Dipolar Poisson-Boltzmann equation and field-dependent permittivity from a five-level site

Problem

A flat electrode at z = 0 carries the charge σ > 0 per unit area. The liquid at z > 0 is an incompressible lattice of N sites per unit volume. Each site holds a cation of charge +e, an anion of charge −e, or a solvent molecule, which is a point dipole of fixed moment p. In the bulk each kind of ion has the density c and the site fraction φ = c/N. The solvent has the fraction s = 1 − 2φ and the density n_d = sN.

The sites interact through the mean potential ψ(z), which is treated as continuous and vanishes in the bulk. All polarisation comes from the orientation of the dipoles. Use SI units and

E = −dψ/dz,  y = eψ/kT,  u = pE/kT,  a = ε₀kT/(Np²).

A prime means d/du, and θ is the angle between a dipole and the z axis.

(a) Find the smallest set of dipole levels that can replace a free rotor.
(b) Derive the field equations with and without the lattice constraint.
(c) Find the permittivity at weak and strong field.
(d) Obtain the charge-potential relation in closed form.
(e) Evaluate the small model and compare it with the rotor.

Solution

(a) Levels of one site

A dipole has the energy −pE cos θ. Its statistical weight is therefore w(u) = ⟨exp(u cos θ)⟩, averaged over the zero-field orientations. For a free rotor cos θ is uniform between −1 and 1, which gives

w = sinh(u)/u,  w′ = G(u) = cosh(u)/u − sinh(u)/u².  (1)

The rotor is symmetric under reversal, has ⟨cos²θ⟩ = 1/3 and can align fully. We require these three properties of the small model. Two levels cos θ = ±μ would need both μ² = 1/3 and μ = 1, so they fail. Three levels cos θ = 1, 0, −1 succeed with the weights 1/6, 2/3, 1/6, which are those of six orientations along the axes of a cube. Then

w = (2 + cosh u)/3,  w′ = sinh(u)/3.  (2)

With the two ions the site has five levels. Its partition sum, normalised to 1 in the bulk, is

Z = s w(u) + 2φ cosh y.  (3)

The site holds a cation with probability φ exp(−y)/Z, an anion with probability φ exp(y)/Z and solvent with probability s w/Z. The steps below hold for either choice of w.

(b) Field equations

The mean-field functional per unit area is

Ω = σψ(0) + ∫ f dz,  f = −ε₀E²/2 − NkT ln Z.

Define D = −∂f/∂E. Since δE = −d(δψ)/dz, an integration by parts shows that Ω is stationary when D(0) = σ and dD/dz = ∂f/∂ψ. Explicitly,

D = ε₀E + n_d p w′/Z,  dD/dz = −2ce sinh(y)/Z.  (4)

Without the lattice constraint, let ions and dipoles be ideal gases with the same bulk densities. Their excess pressure kT[n_d(w − 1) + 2c(cosh y − 1)] = NkT(Z − 1) replaces NkT ln Z, and the denominators disappear:

D = ε₀E + n_d p w′,  dD/dz = −2ce sinh y.  (5)

For the rotor, D = ε₀E + n_d p G(u), and (5) is the dipolar Poisson-Boltzmann equation

ε₀ d²ψ/dz² = 2ce sinh y + n_d p dG(u)/dz.

The lattice thus divides both G and the ionic charge by the site partition sum.

(c) Permittivity

Define the relative permittivity as ε = D/(ε₀E). Both (1) and (2) give w′ = u/3 + O(u³), and Z tends to 1 in the bulk. Hence all four cases, rotor or three levels, gas or lattice, share the value

ε(0) = 1 + n_d p²/(3ε₀kT) = 1 + s/(3a).  (6)

In the gas, ε = 1 + s w′/(au). Here w′/u = 1/3 + u²/18 + … for three levels and 1/3 + u²/30 + … for the rotor. All coefficients are positive, so ε rises with the field, as does the dipole density n_d w.

On the lattice without ions, s = 1 and Z = w. The polarisation is Np m(u) with m = w′/w, and

ε = 1 + m(u)/(au),  (7)

three levels: m = sinh(u)/(2 + cosh u) = u/3 − u⁵/540 + …,
rotor: m = coth u − 1/u = u/3 − u³/45 + ….

The last is the Langevin function. Both functions tend to 1 at large u, so the polarisation saturates at Np and ε − 1 approaches Np/(ε₀E). For three levels,

m″ = 2 sinh(u)(1 − cosh u)/(2 + cosh u)³

is negative for u > 0. With m(0) = 0, this makes m/u, and with it ε, fall monotonically.

The two models differ in how the fall begins. The coefficient of u³ in m is (⟨cos⁴θ⟩ − 3⟨cos²θ⟩²)/6. It is −1/45 for the rotor, where ⟨cos⁴θ⟩ = 1/5, and zero for three levels, where ⟨cos⁴θ⟩ = 1/3.

(d) First integral and modified Grahame relation

Because f has no explicit dependence on z,

d(f + ED)/dz = −E ∂f/∂ψ + E dD/dz = 0.

The constant f + ED vanishes in the bulk. Division by NkT gives

A + B/Z − ln Z = 0,  with A = au²/2 and B = s u w′.  (8)

Put λ = B/Z. Then Z = exp(A + λ) and λ exp(λ) = B exp(−A). The right side is positive, so there is one real solution,

λ = W(B exp(−A)),

where W is the principal branch of the Lambert function. Now let u be the reduced field at the wall and ψ₀ = ψ(0). Equations (3) and (4) give the modified Grahame relation in parametric form:

ψ₀ = (kT/e) arcosh{[exp(A + λ) − s w]/(2φ)},
σ = Np(au + λ/u).  (9)

The permittivity at the wall is ε = 1 + λ/(au²).

The argument of arcosh exceeds 1 for every u > 0. To see this, note that at fixed y the left side of (8) has the u-derivative u(a + ∂² ln Z/∂u²), which is positive because ∂² ln Z/∂u² is a variance. At y = 0 the left side starts from zero and is therefore positive. It decreases as Z grows, so its root lies at cosh y > 1.

For u ≪ 1 and 2φ(cosh y − 1) ≪ 1, the lowest order of (8) is (a + s/3)u²/2 = 4φ sinh²(y/2), while σ = Np(a + s/3)u. Eliminating u gives the ordinary Grahame relation

σ = √(8ε(0)ε₀ckT) sinh(eψ₀/2kT).  (10)

For the gas, the same condition f + ED = 0 reads

au²/2 + s(u w′ − w + 1) = 2φ(cosh y − 1),  with σ = Np(au + s w′).  (11)

(e) Numbers

The model stands for 0.1 mol/L LiBF₄ in propylene carbonate on carbon at 300 K, with the salt taken as fully dissociated and the electrode as flat. We use an assumed site density N = 7 nm⁻³ and an assumed effective moment p = 9 debye, so every result below is the model's. These inputs give

φ = 0.00860,  s = 0.983,  a = 0.00581,
kT/p = 0.138 V/nm,  Np = 0.210 C/m².

From (6), ε(0) = 57.4 with salt and 58.3 without it. The salt-free lattice permittivity (7) is:

u    E (V/nm)    ε, three levels    ε, rotor
1    0.138    58.1    54.8
2    0.276    55.1    47.2
4    0.552    41.0    33.3
8    1.10    22.5    19.8

With salt, (9) gives the following wall values for three levels:

u    ψ₀ (mV)    σ (C/m²)    ε
1    78.1    0.0617    50.5
2    113    0.100    40.9
4    160    0.141    28.8
8    250    0.174    17.8

For the rotor it gives:

u    ψ₀ (mV)    σ (C/m²)    ε
1    76.2    0.0588    48.1
2    107    0.0894    36.6
4    147    0.119    24.4
8    228    0.149    15.3

To compare at equal potential, set ψ₀ = 200 mV and solve (9) or (11) for u:

Three levels on the lattice: u = 5.80, σ = 0.160 C/m².
Rotor on the lattice: u = 6.66, σ = 0.141 C/m².
Rotor in the gas: u = 4.27, σ = 1.33 C/m².
Ordinary Grahame relation (10): σ = 0.761 C/m².

At this potential the gas, whose wall permittivity has risen to 255, holds more charge than (10) predicts. Both lattice models hold less, and their wall permittivities have fallen to 22.5 for three levels and 17.4 for the rotor. The five-level site has the same ε(0) and the same form of Grahame relation as the rotor lattice, and its charge at 200 mV is larger by 13 percent.

The four curves of σ against ψ₀ coincide at low potential, where they share ε(0), and then separate: the gas rises above the ordinary Grahame relation (10), while both lattice models bend over and stay below Np in the range shown. They follow from (9), (10) and (11) for 0.1 mol/L at 300 K, with the same N and p as above, and σ is on a logarithmic scale. At high potential the lattice constraint changes the charge far more than the replacement of the rotor by three levels does.

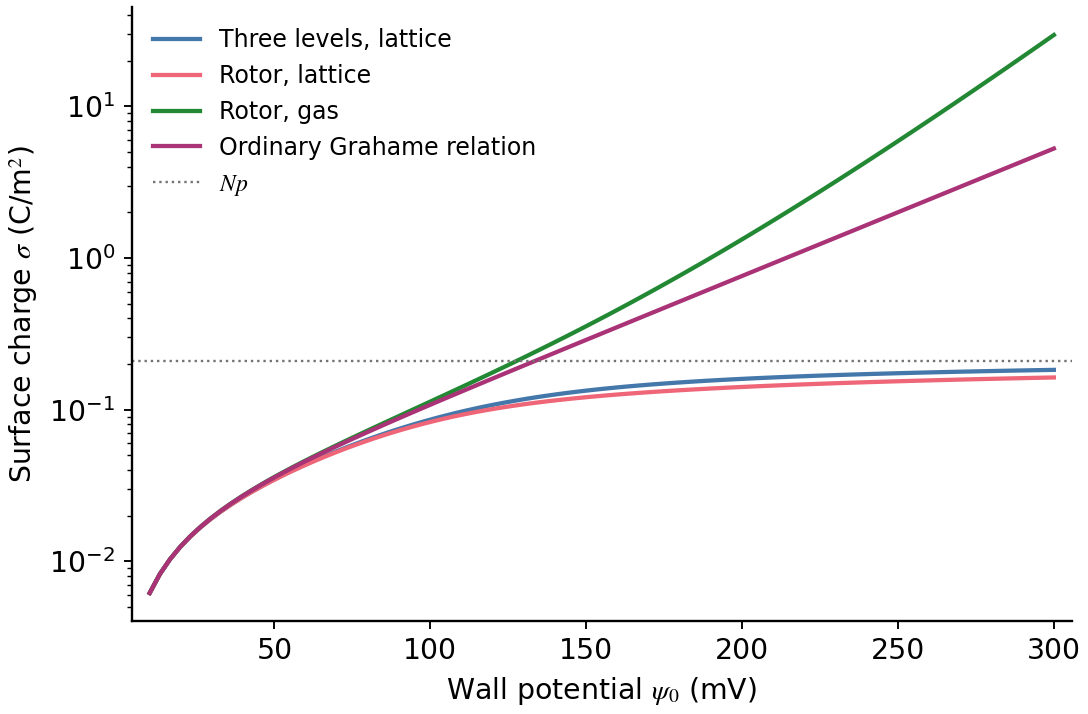

